Why does a first-order transition need a renormalisation-group eigenvalue y = d?

A real-space renormalisation step is supposed to be a smooth map of the couplings, yet at a first-order transition a density jumps. The Nienhuis–Nauenberg criterion is said to reconcile the two through a "discontinuity fixed point" with an eigenvalue y = d. How is that derived, and from which assumptions? How many such eigenvalues are needed when more than two phases coexist, and what follows for the rounding of the jump in a finite sample? The case I have in mind is the metamagnetic transition of FeCl₂ below the tricritical point, but a model metamagnet with assumed couplings will do for numbers.

Answer

A smooth step cannot create a jump. It passes one on from the renormalised system to the original system, multiplied by the Jacobian of the map and divided by the number of sites in a block, b^d. For the jump to survive infinitely many steps, the Jacobian has to make up for that division. The derivation below turns this statement into an eigenvalue equation, counts its solutions, and then applies it to a finite sample and to a metamagnet.

1. Conventions and premises

Premise 1 (the system). A lattice in d dimensions has N sites, each carrying a variable with finitely many values. A configuration has the Boltzmann weight exp(Σ_a K_a S_a), with a = 1, …, p. Each S_a is a sum of bounded local terms over the lattice, and the couplings K_a include the factor 1/(k_B T). No constant term is counted among the S_a. With Z_N the partition function, define

f(K) = lim (1/N) ln Z_N(K) as N → ∞,   m_a(K) = ∂f/∂K_a.

Thus f is minus the free energy per site in units of k_B T. Where the derivative exists, the density m_a is the limit of ⟨S_a⟩/N, so it is bounded. I write K as a column and m as a row, so that mK means Σ_a m_a K_a.

Premise 2 (a smooth step). A block transformation with length factor b > 1 leaves N′ = N/b^d sites, closes on the same p couplings, and preserves the partition function:

Z_N(K) = exp(N g(K)) Z_N′(K′),   K′ = R(K).

The map R and the regular term g are continuously differentiable, also across the transition. The Jacobian W and its rescaled form A are

W_ca(K) = ∂K′_c/∂K_a,   A(K) = b^(−d) W(K).

Premise 3 (coexistence). There are n phases, occupying n open regions of coupling space that meet on a coexistence manifold C. Inside each region f is continuously differentiable. When a point K of C is approached from region i, the density tends to a limit m^(i)(K). The map R sends C into itself, and it sends the points of region i near C into region i.

Premise 4 (a sink). Start at a point K[0] of C and set K[k+1] = R(K[k]). A label [k] on any quantity means its value at K[k]. As k → ∞, the Jacobians W[k] tend to a matrix W* and the densities m^(i)[k] tend to limits m^(i)*. The convergence is fast enough that the sum of ‖W[k] − W*‖ over k is finite. The end of this trajectory is called the sink. If it is a finite fixed point K*, then W* = W(K*). Because the premise is phrased through limits, it also admits a sink at infinite couplings, that is, at zero temperature.

Premise 5 (the spectrum). W* is diagonalisable, and each of its eigenvalues Λ has |Λ| ≤ b^d. Exponents are defined by |Λ| = b^y, so this says y ≤ d. The phrase "an eigenvalue y = d" will mean Λ = b^d.

2. The chain rule for the densities

Take the logarithm of the relation in Premise 2, divide by N and let N → ∞. Since N′/N = b^(−d),

f(K) = g(K) + b^(−d) f(K′).   (1)

At a point inside one of the regions, near C, both K and K′ lie where f is differentiable. Differentiating (1) with respect to K_a gives

m_a(K) = ∂g/∂K_a + b^(−d) Σ_c m_c(K′) ∂K′_c/∂K_a,

or, in row form,

m(K) = ∇g(K) + m(K′) A(K).   (2)

Now let K approach a point of C from region i. By Premise 3, K′ approaches the image of that point from the same region. By Premise 2, ∇g and A tend to values that do not depend on the side of approach. Hence, on C,

m^(i)(K) = ∇g(K) + m^(i)(K′) A(K).

Take phase n as the reference and define the jumps Δ^(i) = m^(i) − m^(n), for i = 1, …, n − 1. Subtracting the equation for phase n from that for phase i removes the regular term. Along the trajectory,

Δ[k] = Δ[k+1] A[k].   (3)

Equation (3) is linear and homogeneous. It therefore holds for each Δ^(i) and for each linear combination of them with fixed coefficients, and Δ stands for any of these. Applying it k times gives

Δ[0] = Δ[k] A[k−1] ⋯ A[1] A[0].   (4)

3. The eigenvalue

To estimate the product in (4), choose a norm suited to the sink. By Premise 5, a row vector v can be expanded in left eigenvectors of W*. Let ‖v‖ be the largest modulus of its expansion coefficients. For a matrix B, let ‖B‖ be the smallest number such that ‖vB‖ ≤ ‖v‖ ‖B‖ for all v. The matrix A* = b^(−d) W* multiplies each coefficient by its own Λ/b^d, so

‖A*‖ = ρ,   where ρ = max |Λ|/b^d ≤ 1.

Put ε[k] = ‖A[k] − A*‖. All norms on a finite-dimensional space are equivalent, so by Premise 4 the sum E = Σ_k ε[k] is finite. The triangle inequality gives

‖A[k]‖ ≤ ρ + ε[k].   (5)

Suppose first that every exponent has y < d, so that ρ < 1. Since ε[k] → 0, all factors in (4) from some step onward have a norm below (1 + ρ)/2, which is less than 1. The product then tends to zero. The jumps Δ[k] are differences of bounded densities and stay bounded, so Δ[0] = 0. A sink with all y < d thus allows no jump anywhere on the trajectories that it attracts.

Now allow ρ ≤ 1. From (5) and the inequality 1 + ε ≤ exp(ε), the norm of the product in (4) is at most exp(E), whatever the number of factors. Therefore ‖Δ[0]‖ ≤ exp(E) ‖Δ[k]‖. Letting k → ∞, and writing Δ* for the limit of Δ[k],

‖Δ*‖ ≥ exp(−E) ‖Δ[0]‖.   (6)

A jump that is nonzero at the starting point is therefore nonzero at the sink. Finally, let k → ∞ in (3). Both Δ[k] and Δ[k+1] tend to Δ*, and A[k] tends to A*, so Δ* = Δ* A*. That is,

Δ* W* = b^d Δ*.   (7)

By (6) the row Δ* is not zero, so it is a left eigenvector of W* with Λ = b^d. This is the Nienhuis–Nauenberg criterion: under Premises 1 to 5, a density can jump on the coexistence manifold only if the sink has an eigenvalue y = d. A sink that carries such a jump is called a discontinuity fixed point. Equation (7) also identifies the eigenvector as the list of jumps at the sink.

4. Counting the eigenvalues

Suppose that a linear combination of the jumps vanishes at the sink:

Σ_i c_i Δ^(i)* = 0.

The bound (6) applies to that combination, so the same combination vanishes at K[0]. Jumps that are linearly independent at the starting point are therefore linearly independent at the sink, and each of them satisfies (7). If the n − 1 jumps at K[0] span a space of dimension r, the eigenvalue b^d has at least r independent eigenvectors.

In particular, n coexisting phases with linearly independent jumps require at least n − 1 eigenvalues y = d. Independence means that the couplings contain enough fields to shift the n − 1 free-energy differences separately. With fewer fields, r takes the place of n − 1.

These eigenvalues are nontrivial in the following sense. Had a constant term K₀N been included in the exponent of the weight, it would transform as K₀′ = b^d (K₀ + g(K)), without entering the recursion of any other coupling. The enlarged Jacobian would be block triangular, with one additional eigenvalue b^d whether or not phases coexist. The density conjugate to K₀ is 1 in every phase and has no jump. Premise 1 leaves K₀ out, so this trivial eigenvalue is not among those just counted.

To see which perturbations the nontrivial eigenvalues describe, displace the starting point by a small column δK[0]. To first order, δK[k+1] = W[k] δK[k]. Define

u_i[k] = Δ^(i)[k] δK[k].

Since f is continuous and has the gradient m^(i) on the side of phase i, u_i is the first-order difference between the branches of f that belong to phases i and n. Using W = b^d A and then (3),

u_i[k+1] = b^d Δ^(i)[k+1] A[k] δK[k] = b^d u_i[k].   (8)

The fields that favour one phase over another thus grow by the factor b^d at every step along the trajectory.

5. The eigenvalue alone does not imply a transition

Take the Ising chain, with spins s = ±1, bond coupling K₁ > 0 and reduced field h, so that d = 1. Sum over every second spin, so that b = 2. Two neighbouring surviving spins s and t acquire the weight

2 cosh(K₁(s + t) + h) exp(h(s + t)/2).

Matching this to a constant times exp(K₁′st + h′(s + t)/2), for both spins up, both down, and opposite spins, gives

K₁′ = ¼ ln[cosh(2K₁ + h) cosh(2K₁ − h)/cosh²h],
h′ = h + ½ ln[cosh(2K₁ + h)/cosh(2K₁ − h)].

At h = 0 the Jacobian is diagonal, because K₁′ is even in h and h′ is odd. There

∂h′/∂h = 1 + tanh 2K₁,   K₁′ = ½ ln cosh 2K₁ < K₁.

The zero-temperature fixed point K₁ = ∞ has ∂h′/∂h = 2 = b^d. A trajectory that starts at finite K₁, however, moves away from it. In (4), each step multiplies a supposed magnetisation jump by (1 + tanh 2K₁)/2. This factor is below 1 at the start and decreases along the trajectory, so the product vanishes and there is no jump. The criterion concerns the fixed point into which the trajectory actually flows.

6. Rounding in a finite sample

One more premise is needed to describe a finite system.

Premise 6 (periodic cube). For a cube of L^d sites with periodic boundaries, near C,

Z_L(K) = Σ_i exp(L^d f_i(K)),   (9)

up to relative corrections that vanish exponentially in L, together with their derivatives. Here f_i is a smooth continuation of the branch of f that belongs to phase i. In d ≥ 2 dimensions, the Borgs–Kotecký theorem supplies this form at sufficiently low temperature for finite-range interactions with finitely many periodic ground states, provided that L is a multiple of their periods and that the Peierls condition holds. That condition says that a boundary between ground states costs an energy at least proportional to its area.

Take K on C, where all f_i equal f, and displace it by δK = ξ/L^d with ξ fixed. Taylor expansion gives

L^d f_i(K + δK) = L^d f(K) + m^(i) ξ + O(L^(−d)).

As L → ∞, the weight of phase i in (9) relative to that of phase n becomes exp(Δ^(i) ξ) = exp(L^d u_i). The combination L^d u_i is unchanged by a renormalisation step, since L is divided by b while, by (8), u_i is multiplied by b^d. The passage from one phase to another takes place while this invariant changes by an amount of order one, so its width in u_i scales as L^(−d).

For the line shape, vary a single coupling h through its coexistence value h_c. Let q of the phases have the same density m_lo conjugate to h, and let one further phase have the density m_lo + Δm, with Δm > 0. The weight of this last phase relative to the other q together is exp(z), where

z = L^d Δm (h − h_c) − ln q.

To leading order at large L and fixed z, the density m_L = L^(−d) ∂ ln Z_L/∂h and its slope are

m_L = m_lo + Δm/(1 + exp(−z)),
∂m_L/∂h = L^d (Δm)²/[4 cosh²(z/2)].   (10)

The slope is largest at z = 0. It falls to half its peak value where cosh²(z/2) = 2, that is, at z = ±2 ln(1 + √2). The full width at half maximum Γ and the displacement of the peak are therefore

Γ = 4 ln(1 + √2)/(L^d Δm),   h_peak − h_c = ln q/(L^d Δm).   (11)

7. A model metamagnet and its sink

Place spins s = ±1, each with magnetic moment μ, on a simple cubic lattice, so that d = 3. Number the layers by ℓ and set η = (−1)^ℓ. Each spin has a ferromagnetic coupling J₁ > 0 to six others: its four neighbours in the layer and the two spins that lie two layers above and below it. It also has an antiferromagnetic coupling of strength J₂ > 0 to its two neighbours in the adjacent layers. Calling these bonds F and AF, the exponent of the Boltzmann weight is

K₁ Σ_F ss′ − K₂ Σ_AF ss′ + h Σ s + h_s Σ ηs.

Here K₁ = J₁/(k_B T), K₂ = J₂/(k_B T) and h = μB/(k_B T) for an applied field B along the spin axis, while h_s is a staggered field. The couplings are ordered as (K₁, K₂, h, h_s).

Consider h = 2K₂ and h_s = 0. Each site belongs to two AF bonds, so the field term can be shared among those bonds, and each then contributes

−K₂ss′ + K₂(s + s′) = K₂[1 − (1 − s)(1 − s′)].

This takes its largest value unless both spins are down. The F bonds are all satisfied when the even layers share one spin value and the odd layers share one spin value. There are thus three ground states: the polarised state P, with s = 1, and two antiferromagnetic states, with s = ±η. Any other local pattern violates a bond at a finite cost, so the Peierls condition holds. With three F bonds and one AF bond per site, the densities are

m^(P) = (3, −1, 1, 0),   m^(±) = (3, 1, 0, ±1).

A shift by one layer exchanges the two antiferromagnetic states and reverses h_s, so at h_s = 0 they have equal free energies. The first-order metamagnetic line is consequently a line of three-phase coexistence. At zero temperature its jumps relative to P are

Δ^(±) = (0, 2, −1, ±1).

They are linearly independent, so the criterion demands two eigenvalues y = 3.

To exhibit them, take blocks of 3 × 3 × 3 spins and let the block spin follow the majority. Then b = 3, b^d = 27, and each of the three ground states is mapped onto itself. In the strong-coupling limit near the line, f is the largest of the three numbers m^(i)K. Equation (1) then requires

m^(i)K = g + m^(i)K′/27

for each state. Subtracting these three equations from one another gives

h_s′ = 27 h_s,   h′ − 2K₂′ = 27 (h − 2K₂).

The bulk energies leave K₁′ and K₂′ undetermined. I complete the model recursion by assuming that both grow like the area of a block face, K₁′ = 9K₁ and K₂′ = 9K₂. Then h′ = 27h − 36K₂ and g = 2K₁ + (2/3)K₂. The Jacobian is constant, and its rows are

(9, 0, 0, 0),
(0, 9, 0, 0),
(0, −36, 27, 0),
(0, 0, 0, 27).

This triangular matrix has the eigenvalues 9, 9, 27, 27, that is, y = 2, 2, 3, 3. The first two carry the couplings along C to the zero-temperature sink. Multiplying from the left by the jumps gives

Δ^(±) W* = (0, 54, −27, ±27) = 27 Δ^(±),

which is (7). The two eigenvalues 27 do not depend on the assumed factor 9, because they follow from the subtracted equations alone. Their fields are h − 2K₂ and h_s. If h_s is left out of the list of couplings, the two jumps become the same row, so r = 1, and one eigenvalue 27 remains although three phases coexist. This is why the count n − 1 needs the independence condition.

8. Numerical illustration

Take the assumed parameters J₁/k_B = 4 K, J₂/k_B = 1 K and μ = 4 Bohr magnetons, at a temperature T = 8 K and with h_s = 0. I also assume that this temperature lies below the model's tricritical point, with the three phases coexisting and Premise 6 in force. The results belong to this model and are not data for FeCl₂.

To find h_c and Δm, I keep single reversed spins and drop clusters of two or more. Reversing a spin in P lowers the exponent of the weight by 12K₁ − 4K₂ + 2h. In an antiferromagnetic state, it lowers it by 12K₁ + 4K₂ + 2h for an up spin and by 12K₁ + 4K₂ − 2h for a down spin, each kind occupying half the sites. At this order, each branch of f gains the site average of the corresponding Boltzmann factors. With w = exp(−12K₁),

f_P = 3K₁ − K₂ + h + w exp(4K₂ − 2h),
f_± = 3K₁ + K₂ + w exp(−4K₂) cosh 2h.

To first order in w, h may be replaced by 2K₂ inside the terms that already contain w. Equating the two branches then gives

h_c = 2K₂ − (w/2)[1 − exp(−8K₂)].

Their derivatives with respect to h are the magnetisations per site in units of μ, namely 1 − 2w for P and w[1 − exp(−8K₂)] for the antiferromagnetic phases. The jump is

Δm = 1 − w[3 − exp(−8K₂)].

The assumed parameters give K₁ = 0.500, K₂ = 0.125 and w = 0.00248. The transition lies at B_c = k_B T h_c/μ = 0.742 T, and the magnetisation jumps by Δm = 0.9935 of its saturation value.

Two antiferromagnetic phases compete with one polarised phase, so q = 2 in (11). Multiplying by k_B T/μ converts the width and the displacement into fields:

Γ_B = 4 ln(1 + √2) k_B T/(μ Δm L³),
B_peak − B_c = (ln 2) k_B T/(μ Δm L³).

For periodic cubes of even side, these leading-order formulas give:

L = 18:  Γ_B = 0.00181 T,  B_peak − B_c = 3.56 × 10⁻⁴ T
L = 54:  Γ_B = 6.71 × 10⁻⁵ T,  B_peak − B_c = 1.32 × 10⁻⁵ T
L = 162:  Γ_B = 2.49 × 10⁻⁶ T,  B_peak − B_c = 4.89 × 10⁻⁷ T

Successive sizes differ by the length factor b = 3. Each tripling of L divides the width and the displacement by 27, the eigenvalue b^d of the discontinuity fixed point.

The plot below shows the magnetisation (10) against B − B_c for the model metamagnet at T = 8 K and h_s = 0, in cubes of side L = 18, 24 and 54. As L grows, the rounded step sharpens towards the jump Δm, and its steepest point approaches B_c from above, with width and displacement both falling as L⁻³. All curves cross at B_c, one third of the way up the step, because there the polarised phase is one of three phases of equal weight.

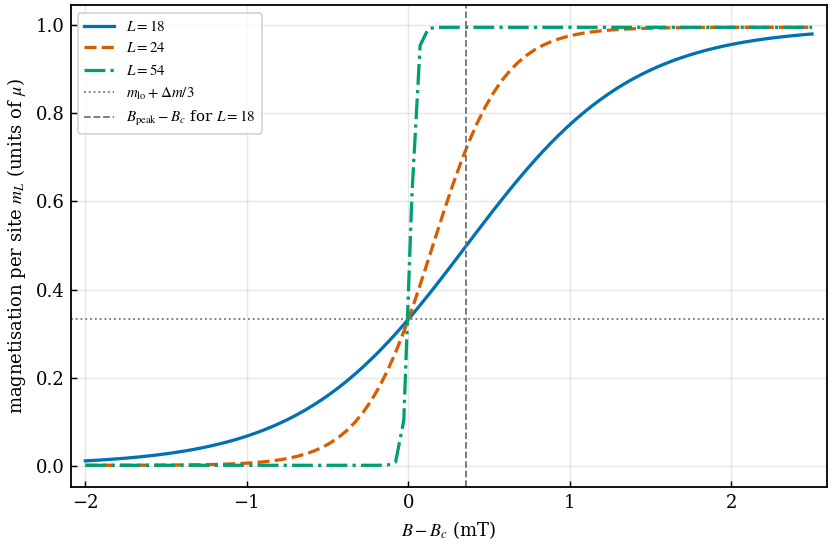

